Wrong large-distance exchange of the Heitler–London function: two donors in three and in two dimensions

STATEMENT

Two fixed donors of unit charge, a distance R apart, bind two electrons that move in d dimensions, d = 3 or d = 2. All charges interact through the Coulomb potential 1/r. Let Δ = E(triplet) − E(singlet) be the gap between the lowest triplet and the lowest singlet state. As R → ∞, the Heitler–London function gives

d = 3: Δ_HL ≃ [56/45 − (4/15)(γ + ln R)] R³ e^(−2R),

d = 2: Δ_HL ≃ [14π − (64/(3π))(γ + ln R + 7 ln 2 − 3)] R² e^(−4R),

where γ is Euler's constant. Both brackets fall without bound as R grows, so Δ_HL is negative at all sufficiently large R. The leading forms change sign at

d = 3: R₀ = exp(14/3 − γ) = 59.7,

d = 2: R₀ = exp(21π²/32 − γ − 7 ln 2 + 3) = 57.3.

The true gap is positive at every finite R. Its leading form, obtained from a surface integral with a semiclassical wave function, is

d = 3: Δ ≃ C₃ R^(5/2) e^(−2R), C₃ = 1.637,

d = 2: Δ ≃ C₂ R^(7/4) e^(−4R), C₂ = 30.41.

CONVENTIONS AND PREMISES

Lengths are in units of a* = 4πε₀ε ħ²/(m e²) and energies in units of E* = ħ²/(m a*²), with m the electron mass in the host and ε its relative permittivity. For m equal to the free electron mass and ε = 1 these are the bohr and the hartree. The mass is isotropic, the permittivity is uniform, and there is no magnetic field or spin–orbit coupling. The sign ≃ means that the ratio of the two sides tends to 1 as R → ∞.

Donor A is at z = 0 and donor B at z = R on the z axis. The vector s holds the n = d − 1 coordinates across the axis. The Hamiltonian is

H = −½∇₁² − ½∇₂² − 1/r₁A − 1/r₁B − 1/r₂A − 1/r₂B + 1/r₁₂ + 1/R.

The one-donor ground state is φ = N e^(−κr) with κ = 2/(d − 1). Indeed,

−½[φ″ + (d − 1)φ′/r] − φ/r = −(κ²/2)φ + [(d − 1)κ/2 − 1]φ/r,

and the last bracket vanishes. Normalisation gives κ = 1, N² = 1/π for d = 3, and κ = 2, N² = 8/π for d = 2. Write a and b for φ centred at A and at B.

PROOF 1: THE TRUE GAP IS POSITIVE

The ground state of H without any symmetry restriction is nondegenerate and has no nodes; this is the nodeless-ground-state theorem for a real local potential. Exchange of the electrons commutes with H, so it multiplies this state by +1 or −1. A function of one sign cannot change sign under exchange, so the factor is +1 and the state is a spin singlet. The triplet has an antisymmetric spatial function, is orthogonal to this state and lies higher. Hence Δ > 0.

PROOF 2: REDUCTION OF THE HEITLER–LONDON GAP

The trial functions are a(1)b(2) ± b(1)a(2), with + for the singlet. Since a and b solve the one-donor problems,

H a(1)b(2) = (−κ² + V) a(1)b(2), V = 1/R + 1/r₁₂ − 1/r₁B − 1/r₂A.

Let ρ = ab be the overlap density, and define

S = ∫ρ, P = ∫ρ/r_A = ∫ρ/r_B, W = ∬ρ(1)ρ(2)/r₁₂,

Q = ⟨a(1)b(2)|V|a(1)b(2)⟩,

X = ⟨b(1)a(2)|V|a(1)b(2)⟩ = S²/R + W − 2SP.

The energies are E± = −κ² + (Q ± X)/(1 ± S²), so

Δ_HL = E₋ − E₊ = 2(S²Q − X)/(1 − S⁴).

As R → ∞, R⟨1/r₁₂⟩, R⟨1/r₁B⟩ and R⟨1/r₂A⟩ each tend to 1. Therefore RQ → 1 + 1 − 1 − 1 = 0, and S²Q vanishes relative to S²/R. Also S → 0. What remains to leading order is

Δ_HL ≃ 2(2SP − S²/R − W). (1)

PROOF 3: THE OVERLAP DENSITY AS A LINE CHARGE

Between the donors, for z and R − z of order R and s of order √R,

r_A + r_B = R + (s²/2)[1/z + 1/(R − z)] + O(1/R).

Thus ρ is a Gaussian across the axis, with variance per transverse component

σ² = z(R − z)/(κR).

With z = uR and g(u) = [u(1 − u)]^(n/2), its integral over s is the line density

λ = λ₀ g(u), λ₀ = N² e^(−κR) (2πR/κ)^(n/2).

Near a donor the transverse integral of ρ is at most of order N² e^(−κR)(1 + ζ)^(n/2), with ζ the distance from that donor along the axis. End pieces of length δR therefore contribute fractions of S, P and W that vanish with δ. Taking R → ∞ first and δ → 0 afterwards justifies the use of λ on the whole segment. Hence

S ≃ λ₀R B₁, B₁ = ∫₀¹ g du,

P ≃ λ₀ B₀, B₀ = ∫₀¹ (g/u) du.

These are beta integrals: B₁ = 1/6, B₀ = 1/2 for d = 3, and B₁ = π/8, B₀ = π/2 for d = 2.

For W, let t = |s₁ − s₂|. For t much smaller than z and R − z,

∫₀ᴿ dz′/√((z − z′)² + t²) = arsinh(z/t) + arsinh((R − z)/t) ≃ ln[4z(R − z)/t²].

Write λ(z′) = λ(z) + [λ(z′) − λ(z)]. In the second part t may be set to zero, because the difference cancels the singularity. This gives

∫₀ᴿ λ(z′)dz′/√((z − z′)² + t²) ≃ λ(z) ln[4z(R − z)/t²] + ∫₀ᴿ [λ(z′) − λ(z)]/|z′ − z| dz′. (2)

The logarithm comes from distances |z − z′| between √R and R. At the lower end σ is the same at z and z′ to leading order, so each component of s₁ − s₂ is Gaussian with variance 2σ². Then t²/(4σ²) has a gamma distribution of index n/2, whose mean logarithm is the digamma function ψ(n/2):

⟨ln t²⟩ = ln(4σ²) + ψ(n/2).

Since z(R − z)/σ² = κR, the averaged logarithm in (2) does not depend on z:

L = ln(κR) − ψ(n/2), with ψ(1) = −γ and ψ(1/2) = −γ − 2 ln 2.

Multiply (2) by λ(z), integrate over z and symmetrise the last term in z and z′. The result is

W ≃ λ₀²R (LG − D), G = ∫₀¹ g² du, D = ½∬ [g(u) − g(v)]²/|u − v| du dv,

with u and v running from 0 to 1.

PROOF 4: THE INTEGRALS G AND D

d = 3. Here g = u(1 − u) and G = 1/30. Since g(u) − g(v) = (u − v)(1 − u − v), put p = u − v and q = u + v − 1, so that du dv = ½ dp dq on |p| + |q| ≤ 1. Then

D = ∫₀¹ dp ∫₀^(1−p) dq p q² = (1/3)∫₀¹ p(1 − p)³ dp = 1/60.

d = 2. Here g = √(u(1 − u)) and G = 1/6. Put u = (1 − cos θ)/2, v = (1 − cos θ′)/2, α = (θ + θ′)/2 and β = (θ − θ′)/2. Then

g(u) − g(v) = cos α sin β, u − v = sin α sin β,

du dv = ½(sin²α − sin²β) dα dβ.

The four symmetric parts of the domain contribute equally, so

D = ∫₀^(π/2) dα (cos²α/sin α) ∫₀^α dβ sin β (sin²α − sin²β).

With c = cos α the inner integral is (1 − c)²(1 + 2c)/3, and dα/sin α becomes dc/(1 − c²) on 0 < c < 1. Hence

D = (1/3)∫₀¹ c²(1 − c)(1 + 2c)/(1 + c) dc

= (1/3)∫₀¹ [−2c³ + 3c² − 2c + 2 − 2/(1 + c)] dc = 1/2 − (2/3) ln 2.

PROOF 5: THE HEITLER–LONDON RESULT

Insertion in (1) gives

Δ_HL ≃ 2λ₀²R [2B₀B₁ − B₁² + D − LG].

For d = 3, λ₀ = 2R e^(−R) and L = ln R + γ, so

Δ_HL ≃ 8R³e^(−2R) [1/6 − 1/36 + 1/60 − (ln R + γ)/30],

which is the stated form.

For d = 2, λ₀² = (64/π) R e^(−4R) and L = ln R + γ + 3 ln 2, so

Δ_HL ≃ (128/π)R²e^(−4R) [7π²/64 + 1/2 − (2/3) ln 2 − (ln R + γ + 3 ln 2)/6],

which is the stated form. Setting the brackets to zero gives the two values of R₀.

The negative logarithm stems from W, twice the Coulomb self-energy of the overlap charge. The variational principle does not exclude the wrong sign: it bounds the singlet and the triplet energy each from above, and this alone does not bound their difference on either side.

PROOF 6: THE GAP AS A SURFACE INTEGRAL

Let Ψs and Ψt be the normalised real eigenfunctions of the two lowest states. Choose their signs so that Φ = (Ψs + Ψt)/√2 has electron 1 near A and electron 2 near B. Then Φ′ = (Ψs − Ψt)/√2 is Φ with the electrons exchanged. Let Ω be the region z₁ < z₂. Green's theorem gives

(E_t − E_s)∫_Ω ΨsΨt = −½∮(Ψs∇Ψt − Ψt∇Ψs)·dA = −½∮(Φ′∇Φ − Φ∇Φ′)·dA.

On the left, ∫_Ω ΨsΨt = ½∫_Ω(Φ² − Φ′²) → ½. The boundary is z₁ = z₂ = z, where the outward normal derivative is (∂₁ − ∂₂)/√2, with ∂ᵢ = ∂/∂zᵢ, and the area element is √2 dz ds₁ ds₂. The two terms on the right contribute equally after exchange of s₁ and s₂, so

Δ ≃ −2∫dz ds₁ ds₂ Φ′(∂₁ − ∂₂)Φ. (3)

Write Φ = χ a(1)b(2), where χ is a slowly varying factor. Near the axis ∂₁a = −κa and ∂₂b = +κb to leading order. The energy shift E + κ² falls at least as fast as R^(−5): neutral, centrally symmetric donor states have no static moment below the quadrupole, and the second-order dipole term falls as R^(−6). Its integral over a path of length of order R vanishes. To leading semiclassical order, with second derivatives of χ dropped,

κ(∂₁ − ∂₂)χ = −Vχ.

The characteristics are z₁ = z − τ, z₂ = z + τ, and along them κ dχ/dτ = Vχ. If electron 2 is at B, then V = 1/R + 1/r₁B − 1/r₁B − 1/R = 0, and the same cancellation holds if electron 1 is at A. Hence χ = 1 as long as one electron is at its own donor. The path to the surface τ = 0 starts there, at τ = wR with w = min(u, 1 − u). Integration gives

∫₀^(wR) V dτ = ∫₀^(wR) [1/R − 1/(R − z + τ) − 1/(z + τ) + 1/√(4τ² + t²)] dτ

≃ w − ln 2 + ln(1 − w) + ½ ln(4wR/t).

The separation t enters for τ of order t, where transverse displacements along the path are of order 1 and thus small against t, which is of order √R. On the surface, therefore,

χ² = exp[−(2/κ)∫V dτ] = [e^(−2w) t/(w(1 − w)²R)]^(1/κ). (4)

There (∂₁ − ∂₂)ln χ = −V/κ is of order R^(−1/2), so (∂₁ − ∂₂)Φ ≃ −2κΦ. Since χ depends on t and z alone on the surface, ΦΦ′ = χ²ρ(1)ρ(2), and (3) becomes

Δ ≃ 4κ∫dz λ(z)²⟨χ²⟩.

With q = 1/κ, the gamma distribution of t²/(4σ²) gives

⟨t^q⟩ = (4σ²)^(q/2) Γ((n + q)/2)/Γ(n/2).

The two halves of the segment contribute equally, so

Δ ≃ 8κλ₀²R^(1−q/2) (4/κ)^(q/2) [Γ((n + q)/2)/Γ(n/2)] ∫₀^(1/2) e^(−2qw) w^(n−q/2) (1 − w)^(n−3q/2) dw.

For d = 3 (κ = q = 1, n = 2) this is C₃R^(5/2)e^(−2R) with

C₃ = 32√π ∫₀^(1/2) e^(−2w) w^(3/2) (1 − w)^(1/2) dw = 1.637.

For d = 2 (κ = 2, q = 1/2, n = 1) it is C₂R^(7/4)e^(−4R) with

C₂ = 2^(41/4) Γ(3/4) π^(−3/2) ∫₀^(1/2) e^(−w) w^(3/4) (1 − w)^(1/4) dw = 30.41.

Both constants are positive, in agreement with Proof 1. The ratio Δ_HL/Δ tends to −∞, in proportion to −R^(1/2) ln R for d = 3 and to −R^(1/4) ln R for d = 2. The Heitler–London function thus has the right exponential but the wrong power, a spurious logarithm and finally the wrong sign.

R, the donor separation in units of a*, is varied for d = 3 and d = 2, and the curves show the ratio Δ_HL/Δ of the leading forms. They cross zero at nearly the same separation, R₀ = 59.7 for d = 3 and R₀ = 57.3 for d = 2. Beyond it both ratios are negative, and the one for d = 3 falls faster.

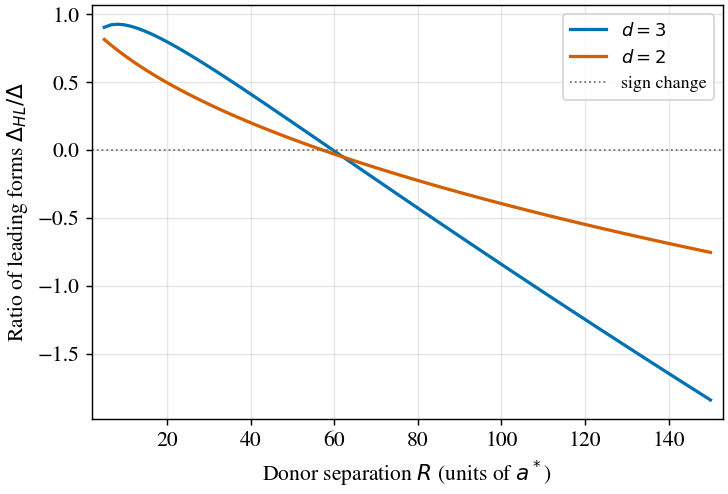

NUMERICAL ILLUSTRATION: A DONOR PAIR IN A TWO-DIMENSIONAL SEMICONDUCTOR

Take a model sheet with an assumed effective mass of 0.2 free electron masses and an assumed uniform relative permittivity of 10. The units are then a* = 2.65 nm and E* = 54.4 meV. The leading Heitler–London gap changes sign at a donor separation of R₀a* = 152 nm.

The leading forms for d = 2 give, at three chosen separations:

Separation 20 nm (R = 7.56): Δ_HL = 3.16 × 10⁻⁹ meV, Δ = 4.22 × 10⁻⁹ meV, ratio Δ_HL/Δ = 0.75.

Separation 100 nm (R = 37.8): Δ_HL = 4.85 × 10⁻⁶¹ meV, Δ = 2.11 × 10⁻⁶⁰ meV, ratio Δ_HL/Δ = 0.23.

Separation 200 nm (R = 75.6): Δ_HL = −2.86 × 10⁻¹²⁶ meV, Δ = 1.57 × 10⁻¹²⁵ meV, ratio Δ_HL/Δ = −0.18.

At the largest separation the Heitler–London form places the triplet below the singlet, while the surface integral keeps the singlet lowest, as the nodeless-ground-state theorem requires.